\section{Oxygen and hydrogen balance of a burn abater}

\subsection{System, conventions and statement}

A burn abater is treated as a control volume in steady operation. It receives the exhaust of a process tool, a fuel and an oxidant, and it discharges reaction products. Every species that enters or leaves is electrically neutral and is built from the elements C, Si, S, W, N, F, H and O. A solid product counts as leaving at the rate at which it forms, whether the gas carries it off or it settles on a wall.

The inflow is divided into two parts. The \emph{supply} is the molecular oxygen of the oxidant, $s$ molecules per second. The \emph{feed} is everything else: process gases with any oxygen they contain, purge gas, fuel, water vapour and the nitrogen of the combustion air. If feed species $j$ enters at $q_j$ molecules per second and contains $\nu_{Xj}$ atoms of element $X$, the feed total of that element, in atoms per second, is
\begin{equation}
b_X=\sum_j \nu_{Xj}\,q_j .
\label{eq:totals}
\end{equation}
Molecular oxygen leaves at the rate $r$, and the net draw on the supply is $U=s-r$. \emph{Full conversion} means that the outflow contains no species other than $\mathrm{CO_2}$, $\mathrm{SiO_2}$, $\mathrm{SO_2}$, $\mathrm{WO_3}$, $\mathrm{N_2}$, HF, $\mathrm{H_2O}$ and $\mathrm{O_2}$.

The result to be derived is that, for $b_{\mathrm H}\ge b_{\mathrm F}$, full conversion draws on the supply at the net rate $U=D$, where the \emph{oxygen demand} in molecules per second is
\begin{equation}
D=b_{\mathrm C}+b_{\mathrm{Si}}+b_{\mathrm S}+\frac32\,b_{\mathrm W}
+\frac{b_{\mathrm H}-b_{\mathrm F}}{4}-\frac{b_{\mathrm O}}{2}.
\label{eq:demand}
\end{equation}
A negative $D$ means that more $\mathrm{O_2}$ leaves than the supply brings in. For $b_{\mathrm H}<b_{\mathrm F}$, not all the fluorine can leave as HF, whatever the supply.

\subsection{First derivation: conservation of each element}

Chemical reactions conserve the atoms of each element, and in steady operation none accumulate. Each element therefore leaves at the rate at which it enters. Let $x_k$ be the outflow of product $k$ in molecules per second. For oxygen the balance is
\begin{equation}
b_{\mathrm O}+2s=2x_{\mathrm{CO_2}}+2x_{\mathrm{SiO_2}}+2x_{\mathrm{SO_2}}
+3x_{\mathrm{WO_3}}+x_{\mathrm{H_2O}}+2r .
\label{eq:oxygen}
\end{equation}
The rates $s$ and $r$ enter through the difference $r-s=-U$, which we take as the eighth unknown beside the seven product flows. The eight element balances then form the linear system
\begin{equation}
\begin{pmatrix}
1&0&0&0&0&0&0&0\\
0&1&0&0&0&0&0&0\\
0&0&1&0&0&0&0&0\\
0&0&0&1&0&0&0&0\\
0&0&0&0&2&0&0&0\\
0&0&0&0&0&1&0&0\\
0&0&0&0&0&1&2&0\\
2&2&2&3&0&0&1&2
\end{pmatrix}
\begin{pmatrix}
x_{\mathrm{CO_2}}\\ x_{\mathrm{SiO_2}}\\ x_{\mathrm{SO_2}}\\ x_{\mathrm{WO_3}}\\
x_{\mathrm{N_2}}\\ x_{\mathrm{HF}}\\ x_{\mathrm{H_2O}}\\ -U
\end{pmatrix}
=
\begin{pmatrix}
b_{\mathrm C}\\ b_{\mathrm{Si}}\\ b_{\mathrm S}\\ b_{\mathrm W}\\
b_{\mathrm N}\\ b_{\mathrm F}\\ b_{\mathrm H}\\ b_{\mathrm O}
\end{pmatrix}.
\label{eq:system}
\end{equation}
Each column of the matrix, which we call $A$, is the formula of one outflowing species, the last being $\mathrm{O_2}$. The matrix is lower triangular with $\det A=8$. The system thus has a unique solution for every feed, and forward substitution finds it.

The first five rows give
\begin{equation}
x_{\mathrm{CO_2}}=b_{\mathrm C},\quad
x_{\mathrm{SiO_2}}=b_{\mathrm{Si}},\quad
x_{\mathrm{SO_2}}=b_{\mathrm S},\quad
x_{\mathrm{WO_3}}=b_{\mathrm W},\quad
x_{\mathrm{N_2}}=\tfrac12 b_{\mathrm N}.
\label{eq:oxides}
\end{equation}
The fluorine row fixes the flow of HF, and the hydrogen row assigns the remaining hydrogen to water:
\begin{equation}
x_{\mathrm{HF}}=b_{\mathrm F},\qquad
x_{\mathrm{H_2O}}=\tfrac12\,(b_{\mathrm H}-b_{\mathrm F}).
\label{eq:water}
\end{equation}
With these flows the oxygen row becomes
\begin{equation}
2b_{\mathrm C}+2b_{\mathrm{Si}}+2b_{\mathrm S}+3b_{\mathrm W}
+\tfrac12\,(b_{\mathrm H}-b_{\mathrm F})-2U=b_{\mathrm O}.
\end{equation}
Solving for $U$ gives $U=D$ with $D$ as in Eq.~\eqref{eq:demand}.

A solution describes an outflow when none of its flows is negative. The flows in Eq.~\eqref{eq:oxides} and the flow of HF are nonnegative because the feed totals are. The water flow and the residual oxygen $r=s-D$ impose two conditions:
\begin{equation}
b_{\mathrm H}\ge b_{\mathrm F},\qquad s\ge D .
\label{eq:conditions}
\end{equation}
Since the solution is unique, these conditions are necessary and sufficient for full conversion to be compatible with the element balances.

If the first condition fails, admitting further products does not allow all the fluorine to leave as HF. For any set of products the hydrogen balance gives $x_{\mathrm{HF}}\le b_{\mathrm H}$, so the fluorine leaving in other species is
\begin{equation}
b_{\mathrm F}-x_{\mathrm{HF}}\ge b_{\mathrm F}-b_{\mathrm H}>0 .
\label{eq:deficit}
\end{equation}

\subsection{Second derivation: balance of transferred electrons}

The second method finds $U$ from conservation of charge, without solving for the product flows. Give every atom an oxidation number, the charge it would carry if the electrons of each bond were allotted to the bonded atoms by a fixed rule. Every electron is allotted once, so the oxidation numbers in a neutral molecule sum to zero under any such rule.

In the product compounds we assign $+1$ to hydrogen, $-1$ to fluorine and $-2$ to oxygen; atoms in $\mathrm{N_2}$ and $\mathrm{O_2}$ have the number zero. Neutrality of the four oxides then fixes the remaining values, and the final oxidation numbers $z_X$ are
\begin{equation}
z_{\mathrm C}=z_{\mathrm{Si}}=z_{\mathrm S}=4,\quad z_{\mathrm W}=6,\quad
z_{\mathrm N}=0,\quad z_{\mathrm F}=-1,\quad z_{\mathrm H}=1,\quad z_{\mathrm O}=-2 .
\label{eq:numbers}
\end{equation}
The net draw on the supply is fixed by the inflow and the outflow, so it may be evaluated along any formal path between them. We choose a path of three stages.

In the first stage the feed is taken apart, and every atom of element $X$ is brought to the charge $z_X$. An atom $a$ with initial oxidation number $z_a^{0}$ releases $z_{X(a)}-z_a^{0}$ electrons, a negative value meaning uptake. One molecule of species $j$ releases
\begin{equation}
e_j=\sum_{a\in j}\bigl(z_{X(a)}-z_a^{0}\bigr)=\sum_X \nu_{Xj}\,z_X
\label{eq:permolecule}
\end{equation}
electrons, because its initial oxidation numbers sum to zero.

The rule used for the feed molecules has dropped out. If silane is described with silicon at $+4$ and hydrogen at $-1$, each of its four hydrogen atoms releases two electrons. If it is described with silicon at $-4$ and hydrogen at $+1$, the silicon atom releases eight. Both descriptions give $e_{\mathrm{SiH_4}}=8$. Summed over the feed, the rate of electron release is
\begin{equation}
E=\sum_j e_j q_j
=4b_{\mathrm C}+4b_{\mathrm{Si}}+4b_{\mathrm S}+6b_{\mathrm W}
+b_{\mathrm H}-b_{\mathrm F}-2b_{\mathrm O}.
\label{eq:electrons}
\end{equation}

In the second stage these electrons are transferred to molecular oxygen by the half-reaction
\begin{equation}
\mathrm{O_2}+4\,e^-\longrightarrow 2\,\mathrm{O^{2-}},
\label{eq:half}
\end{equation}
which runs backwards if $E<0$. No charge accumulates and no free electrons leave. All other elements already have their final oxidation numbers, so this half-reaction must take up the whole of $E$:
\begin{equation}
4U=E,\qquad
U=b_{\mathrm C}+b_{\mathrm{Si}}+b_{\mathrm S}+\frac32\,b_{\mathrm W}
+\frac{b_{\mathrm H}-b_{\mathrm F}}{4}-\frac{b_{\mathrm O}}{2}.
\label{eq:second}
\end{equation}
This is Eq.~\eqref{eq:demand}. Each coefficient is the final oxidation number of the element divided by the four electrons that one $\mathrm{O_2}$ molecule accepts. The supply covers this draw when $s\ge E/4$.

In the third stage the formal ions are assembled into molecules, and the neutral nitrogen atoms are paired into $\mathrm{N_2}$. Each $\mathrm{F^-}$ needs one $\mathrm{H^+}$ to form HF. If $b_{\mathrm H}<b_{\mathrm F}$, at least $b_{\mathrm F}-b_{\mathrm H}$ fluoride ions per second find no proton and must leave in another form. If $b_{\mathrm H}\ge b_{\mathrm F}$, all the fluoride is paired, and the cations left over carry positive charge, in elementary charges per second, at the rate
\begin{equation}
4b_{\mathrm C}+4b_{\mathrm{Si}}+4b_{\mathrm S}+6b_{\mathrm W}+(b_{\mathrm H}-b_{\mathrm F})
=E+2b_{\mathrm O}=2\,(b_{\mathrm O}+2U).
\end{equation}
The oxide ions number $b_{\mathrm O}+2U$ per second and carry two negative charges each. They therefore turn the remaining cations into the four oxides and water with no ion left over, which completes the path.

\subsection{What each route assumes}

Both routes assume steady operation, feed totals that include the fuel and any water, and full conversion. Neither uses a temperature, a rate constant or an equilibrium constant. The inequalities \eqref{eq:conditions} accordingly state that the required atoms are available, while their conversion is a premise.

The first route assumes conservation of each element and a list of products with known formulas. Its solution is unique because the eight formulas are linearly independent. It needs no notion of charge or bonding, and it yields every product flow together with $U$.

The second route assumes conservation of charge, neutral inflows and outflows, and atoms that keep their identity along the path. It also assumes that each element has a single oxidation number in all products other than $\mathrm{O_2}$. The formulas of the products enter its first two stages through those numbers alone. Equation~\eqref{eq:second} therefore also holds when products with the same oxidation numbers, such as $\mathrm{SiF_4}$ or $\mathrm{CF_4}$, are admitted. The condition $b_{\mathrm H}\ge b_{\mathrm F}$ arises in the third stage, from the requirement that HF carry all the fluorine.

The agreement of the routes can be written as a matrix identity. For the row vector $\mathbf z=(4,4,4,6,0,-1,1,-2)$, ordered like the rows of $A$,
\begin{equation}
\mathbf z\,A=(0,0,0,0,0,0,0,-4).
\label{eq:dual}
\end{equation}
Multiplying Eq.~\eqref{eq:system} from the left by $\mathbf z$ removes all seven product flows and leaves $4U=E$.

\subsection{Demand per molecule and hydrogen-poor feeds}

The demand is linear in the feed, so that
\begin{equation}
D=\sum_j d_j q_j,\qquad d_j=\tfrac14\,e_j .
\label{eq:additive}
\end{equation}
Equation~\eqref{eq:permolecule} gives the following values.
\begin{center}
\begin{tabular}{c|cccccccccc}
species & $\mathrm{SiH_4}$ & $\mathrm{NH_3}$ & $\mathrm{CH_4}$ & $\mathrm{H_2O}$ & $\mathrm{NF_3}$ & $\mathrm{Si_3N_4}$ & CO & NO & $\mathrm{F_2}$ & $\mathrm{SiF_4}$\\
\hline
$d$ & $2$ & $3/4$ & $2$ & $0$ & $-3/4$ & $3$ & $1/2$ & $-1/2$ & $-1/2$ & $0$
\end{tabular}
\end{center}

Suppose that species outside the full-conversion list leave at rates $y_k$. Subtracting their atoms from the feed leaves a remainder that is fully converted, and hence
\begin{equation}
U=D-\sum_k d_k\,y_k .
\label{eq:byproducts}
\end{equation}
Each NO molecule in the outflow raises the net draw by half a molecule of $\mathrm{O_2}$, and each CO molecule lowers it by the same amount.

For $b_{\mathrm H}<b_{\mathrm F}$, let all the hydrogen leave as HF. If the surplus fluorine leaves as $\mathrm{F_2}$, at the rate $(b_{\mathrm F}-b_{\mathrm H})/2$, then $U=D+(b_{\mathrm F}-b_{\mathrm H})/4$. If it leaves as $\mathrm{SiF_4}$, which requires $b_{\mathrm{Si}}\ge(b_{\mathrm F}-b_{\mathrm H})/4$, then $U=D$. The net draw for a hydrogen-poor feed thus depends on which species carries the surplus.

The hydrogen condition is restored by adding water or methane at the rate
\begin{equation}
\Delta q_{\mathrm{H_2O}}\ge\tfrac12\,(b_{\mathrm F}-b_{\mathrm H})
\qquad\text{or}\qquad
\Delta q_{\mathrm{CH_4}}\ge\tfrac14\,(b_{\mathrm F}-b_{\mathrm H}).
\label{eq:makeup}
\end{equation}
Added water leaves $D$ unchanged, whereas added methane raises it by $2\,\Delta q_{\mathrm{CH_4}}$.

\subsection{Silane and ammonia from a nitride deposition tool}

Flows are now quoted in standard litres per minute (slm), referred to an ideal gas at 273.15 K and 1 atm. One slm corresponds to $4.48 \times 10^{20}$ molecules per second, and the linear balances hold unchanged in this unit.

A tool for plasma-enhanced chemical vapour deposition (PECVD) of silicon nitride is fed with 0.5 slm of silane and 3 slm of ammonia, together with 50 slm of nitrogen as carrier and pump purge. We first let all these atoms reach the abater. Reactions in the plasma then leave the totals $b_X$, and hence $D$, unchanged. The burner adds 8 slm of methane. The overall reactions are
\begin{align}
\mathrm{SiH_4}+2\,\mathrm{O_2}&\longrightarrow\mathrm{SiO_2}+2\,\mathrm{H_2O},\\
4\,\mathrm{NH_3}+3\,\mathrm{O_2}&\longrightarrow 2\,\mathrm{N_2}+6\,\mathrm{H_2O},\\
\mathrm{CH_4}+2\,\mathrm{O_2}&\longrightarrow\mathrm{CO_2}+2\,\mathrm{H_2O}.
\end{align}
The feed contains no fluorine, so the hydrogen condition is met, and
\begin{equation}
D=2q_{\mathrm{SiH_4}}+\tfrac34\,q_{\mathrm{NH_3}}+2q_{\mathrm{CH_4}}
=19.25\ \text{slm},
\end{equation}
or $8.62 \times 10^{21}$ molecules per second. The process gases account for 3.25 slm and the fuel for the rest. If an assumed fraction $f=0.3$ of the silicon stays in the tool as a model film of composition $\mathrm{Si_3N_4}$, the feed loses $fq_{\mathrm{SiH_4}}/3$ formula units with $d=3$. The demand then falls by $fq_{\mathrm{SiH_4}}=0.15$ slm.

We size the air for the case without film. Air is modelled as a dry mixture of nitrogen and oxygen with an assumed oxygen mole fraction $\chi=0.21$. For a chosen air ratio $\lambda=s/D=1.3$,
\begin{equation}
q_{\mathrm{air}}=\frac{\lambda D}{\chi}=119.2\ \text{slm},\qquad r=(\lambda-1)D .
\end{equation}

In a chamber-cleaning step, let 2 slm of $\mathrm{NF_3}$ replace the silane and ammonia, with the nitrogen, methane and air flows unchanged and no film removed. The atom totals are $b_{\mathrm H}=32.0$ slm and $b_{\mathrm F}=6.0$ slm, so the hydrogen condition holds. The demand is $D=2q_{\mathrm{CH_4}}-\tfrac34 q_{\mathrm{NF_3}}=14.50$ slm. Equations~\eqref{eq:oxides} and \eqref{eq:water}, with $r=s-D$, give the model outflows in slm, silica being entered as the equivalent flow of formula units.
\begin{center}
\begin{tabular}{l|cccccc}
step & $\mathrm{CO_2}$ & $\mathrm{SiO_2}$ & $\mathrm{N_2}$ & HF & $\mathrm{H_2O}$ & $\mathrm{O_2}$\\
\hline
deposition & 8.0 & 0.5 & 145.6 & 0 & 21.5 & 5.8\\
cleaning & 8.0 & 0 & 145.1 & 6.0 & 13.0 & 10.5
\end{tabular}
\end{center}
With silica counted as a solid and water as vapour, the gas leaving during deposition contains 3.19 mole percent of oxygen.

Without methane the cleaning feed contains no hydrogen and can form no HF. By Eq.~\eqref{eq:makeup} it needs at least 1.5 slm of methane or 3.0 slm of water vapour. If instead it is merged with the silane and ammonia stream of a second chamber, at the deposition flows above, that stream supplies the hydrogen for complete conversion to HF as long as
\begin{equation}
q_{\mathrm{NF_3}}\le\tfrac43\,q_{\mathrm{SiH_4}}+q_{\mathrm{NH_3}}=3.67\ \text{slm}.
\end{equation}

Surplus fluorine leaving as $\mathrm{F_2}$ is compared with surplus fluorine leaving as $\mathrm{SiF_4}$ in the plot of the net draw $U$ against the $\mathrm{NF_3}$ flow, for the merged stream with 0.5 slm of silane, 3 slm of ammonia and no methane. Up to 3.67 slm of $\mathrm{NF_3}$ there is no surplus, and both curves follow $U=D$. Beyond this flow the draw stays at 0.50 slm if the surplus leaves as $\mathrm{F_2}$, whereas with $\mathrm{SiF_4}$ it continues along $U=D$ and reaches zero at 4.33 slm of $\mathrm{NF_3}$, where the silicon is used up.

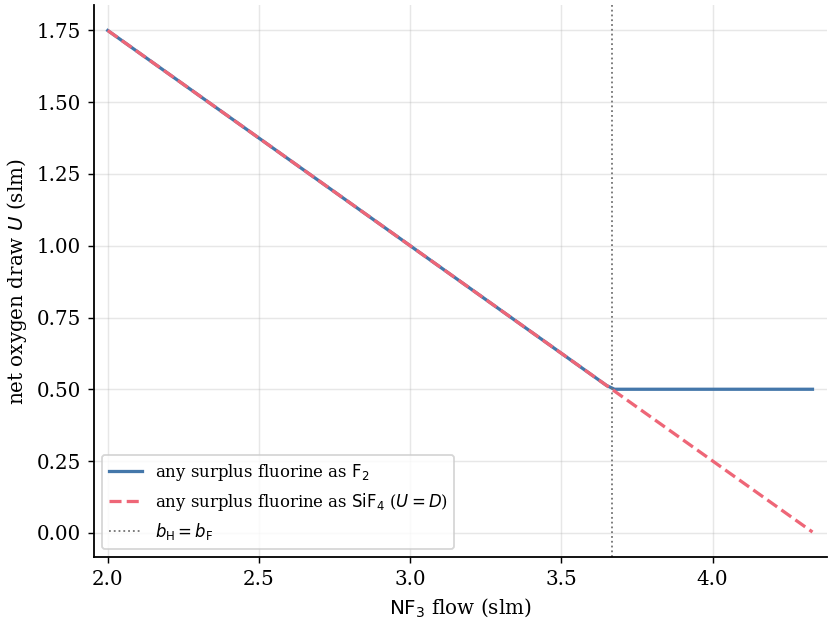

